## Two branch drifts in graphite: limits and scaling of the Ritz conductivity

**Conventions.** Heat flows along $x$, with $J=-\kappa\,dT/dx$. A mode has frequency $\omega$, velocity $\mathbf v$ and Bose occupation $n$, and $(f,g)=\sum fg$ runs over all modes in the volume $V$. Write the perturbed occupation as $n-n(n+1)\,\phi\,dT/dx$. The linearised Peierls–Boltzmann equation is then

$$A\phi=X,\qquad X=\frac{\hbar\omega v_x\,n(n+1)}{k_BT^2},\qquad \kappa=\frac{k_BT^2}{V}(X,\phi).$$

The collision operator $A$ is taken as symmetric and positive definite.

### The Ritz value

Completing the square gives

$$2(X,\phi)-(\phi,A\phi)=(X,A^{-1}X)-(\phi-A^{-1}X,\;A(\phi-A^{-1}X)),$$

so the left side is at most $V\kappa/k_BT^2$. Insert $\phi=\sum_i c_i\phi_i$ with linearly independent $\phi_i$, $x_i=(X,\phi_i)$ and $M_{ij}=(\phi_i,A\phi_j)$. The maximum lies at $c=M^{-1}x$, and

$$\kappa_N=\frac{k_BT^2}{V}\,x^TM^{-1}x\le\kappa .$$

Adding a function to the basis enlarges the set searched, so $\kappa_N$ cannot fall. For two functions

$$\kappa_2=\frac{k_BT^2}{V}\,\frac{x_1^2M_{22}-2x_1x_2M_{12}+x_2^2M_{11}}{M_{11}M_{22}-M_{12}^2}.$$

The gain over $\phi_1$ alone is $(k_BT^2/V)(x_2M_{11}-x_1M_{12})^2/(M_{11}\det M)$, which vanishes if $x_2M_{11}=x_1M_{12}$.

### Drift functions

Let $\phi_1=q_x$ on the flexural branch and $\phi_2=q_x$ on the two in-plane branches, each zero elsewhere. Normal processes conserve quasi-momentum, so their part of $M$ annihilates $(1,1)$. Resistive scattering is assumed not to mix the two groups. Hence

$$M=\begin{pmatrix}R_1+G&-G\\-G&R_2+G\end{pmatrix},\qquad G\ge0.$$

Define the separate-drift and common-drift values

$$\kappa_S=\frac{k_BT^2}{V}\left(\frac{x_1^2}{R_1}+\frac{x_2^2}{R_2}\right),\qquad \kappa_C=\frac{k_BT^2}{V}\frac{(x_1+x_2)^2}{R_1+R_2}.$$

Inverting $M$ gives

$$\kappa_2=\kappa_C+\frac{\kappa_S-\kappa_C}{1+G/G^*},\qquad G^*=\frac{R_1R_2}{R_1+R_2}.$$

Since $\kappa_S-\kappa_C=(k_BT^2/V)(x_1R_2-x_2R_1)^2/[R_1R_2(R_1+R_2)]\ge0$, coupling the drifts cannot raise $\kappa_2$. The leading corrections are

- $G\ll G^*$: $\kappa_2\simeq\kappa_S-(\kappa_S-\kappa_C)\,G/G^*$;
- $G\gg G^*$: $\kappa_2\simeq\kappa_C+(\kappa_S-\kappa_C)\,G^*/G$.

At the crossover $G=G^*$, $\kappa_2$ is midway between the two values.

### A layer model

Treat graphite as decoupled layers of spacing $d=c/2$, with $\omega=bq^2$ for the flexural branch and $\omega=v_Lq,\ v_Tq$ in plane, extended to all $q$. Resistive scattering has the rate $|\mathbf v|/L$, with an assumed length $L$. Put $w=k_BT/\hbar$. Per layer area, an isotropic branch contributes

$$x=\frac1{4\pi T}\int_0^\infty q^2\omega\left(-\frac{\partial n}{\partial q}\right)dq,\qquad R=\frac BL,\quad B=\frac{w}{4\pi}\int_0^\infty q^3\left(-\frac{\partial n}{\partial q}\right)dq .$$

The integrals give

$$x_1=\frac{\pi w^2}{12\,bT},\qquad x_2=\frac{3\zeta(3)w^3}{2\pi T}\left(v_L^{-2}+v_T^{-2}\right),$$

$$B_1=\frac{3\zeta(3/2)}{16\sqrt\pi}\frac{w^{5/2}}{b^{3/2}},\qquad B_2=\frac{3\zeta(3)w^4}{2\pi}\left(v_L^{-3}+v_T^{-3}\right).$$

With these areal quantities, $V$ is replaced by $d$. Define an exchange length $\ell$ by $G=B_2/\ell$.

### Dimensional analysis and regimes

Let $\kappa_F=k_BT^2x_1^2L/(dB_1)$ be the separate flexural part. Three ratios remain, $\xi=x_2/x_1$, $r=B_2/B_1$ and $\lambda=L/\ell$:

$$\frac{\kappa_2}{\kappa_F}=\frac{1+\xi^2/r+\lambda(1+\xi)^2}{1+\lambda(1+r)}.$$

**Length.** Here $G/G^*=L/L^*$ with $L^*=\ell/(1+r)$. Writing $\kappa_S=s_SL$ and $\kappa_C=s_CL$,

- $L\ll L^*$: $\kappa_2\simeq s_SL-(s_S-s_C)L^2/L^*$;
- $L\gg L^*$: $\kappa_2\simeq s_CL+(s_S-s_C)L^*$.

Varying $\ell$ at fixed $L$ traverses the same regimes in reverse.

**Temperature, stiffness and speed.** At fixed $v_T/v_L$, these enter the ratios through $\theta=bw/v_L^2$, with $\xi\propto\theta$ and $r\propto\theta^{3/2}$. At fixed $\lambda>0$,

- $\theta\to0$: $\kappa_2/\kappa_F\simeq1+\dfrac{\xi^2/r}{1+\lambda}$;
- $\theta\to\infty$: $\kappa_2/\kappa_F\simeq\dfrac{\xi^2}{r}\left(1+\dfrac2\xi\right)$.

The separate parts scale as $\kappa_F\propto LT^{3/2}$ and $\kappa_P\propto LT^2$ (in-plane). They cross where $\xi^2/r=1$, at $T^*=T\,r^2/\xi^4$, with $\xi$ and $r$ evaluated at $T$.

### Numbers

Compiled values are $a=$ 2.461 Å (Wikipedia), $c=$ 6.7076 Å (Lebedeva 2016), $C_{11}=$ 1109 GPa and $C_{12}=$ 139 GPa (Savini 2010), used unchanged at $T=$ 100 K. Four atoms of 12.011 amu per cell of volume $\sqrt3a^2c/2$ give a density $\rho=$ 2270 kg/m³. Then $v_L=\sqrt{C_{11}/\rho}=$ 22.1 km/s and $v_T=\sqrt{(C_{11}-C_{12})/2\rho}=$ 14.6 km/s.

With assumed $b=$ 6 × 10⁻⁷ m²/s and $\ell=$ 1000 nm, the model has $\xi=$ 0.116, $r=$ 0.0188 and $L^*=$ 982 nm. Conductivities in W/(m K) are:

| $L$ (nm, assumed) | $\phi_1$ alone | common drift $\kappa_C$ | both, $\kappa_2$ | separate $\kappa_S$ |
|---|---|---|---|---|
| 100 | 62.3 | 76.3 | 104 | 107 |
| 1000 | 613 | 763 | 914 | 1070 |
| 10000 | 5250 | 7630 | 7900 | 1.07 × 10⁴ |

For $L\gg L^*$ the excess $\kappa_2-\kappa_C$ tends to 300 W/(m K). The separate flexural and in-plane parts cross at $T^*=$ 198 K; at 100 K the flexural part is the larger.

As $L$ grows through $L^*$, $\kappa_2/L$ falls from the separate-drift value $s_S$ to the common-drift value $s_C$, passing midway between them at $L^*$. The value from $\phi_1$ alone lies below $s_C$ throughout and keeps falling at large $L$. The plot shows conductivity divided by $L$ against $L$, with $T=$ 100 K, $b=$ 6 × 10⁻⁷ m²/s and $\ell=$ 1000 nm held fixed.

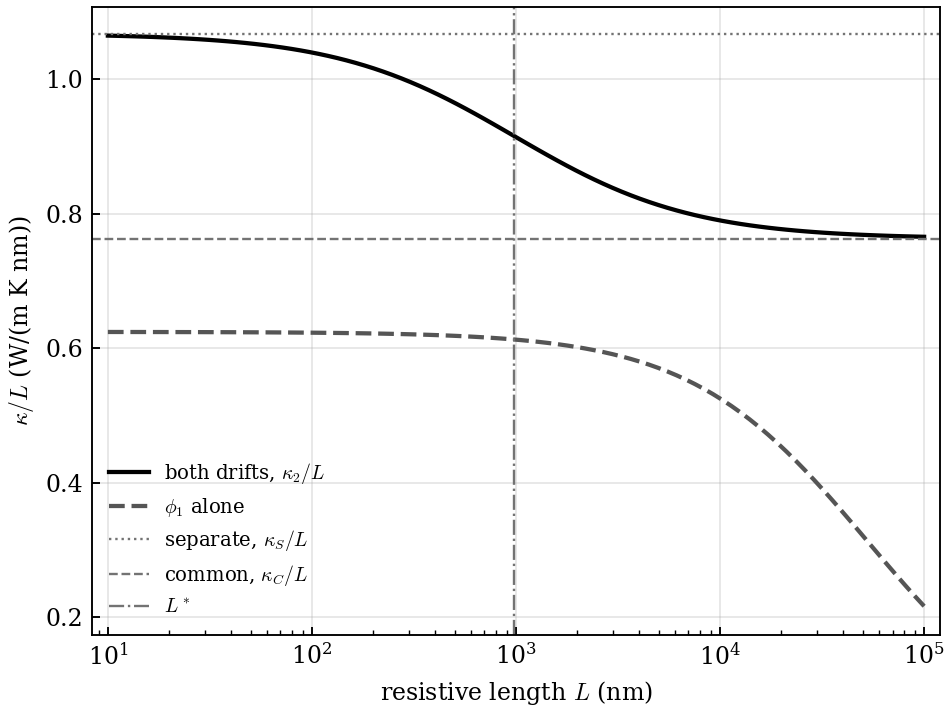

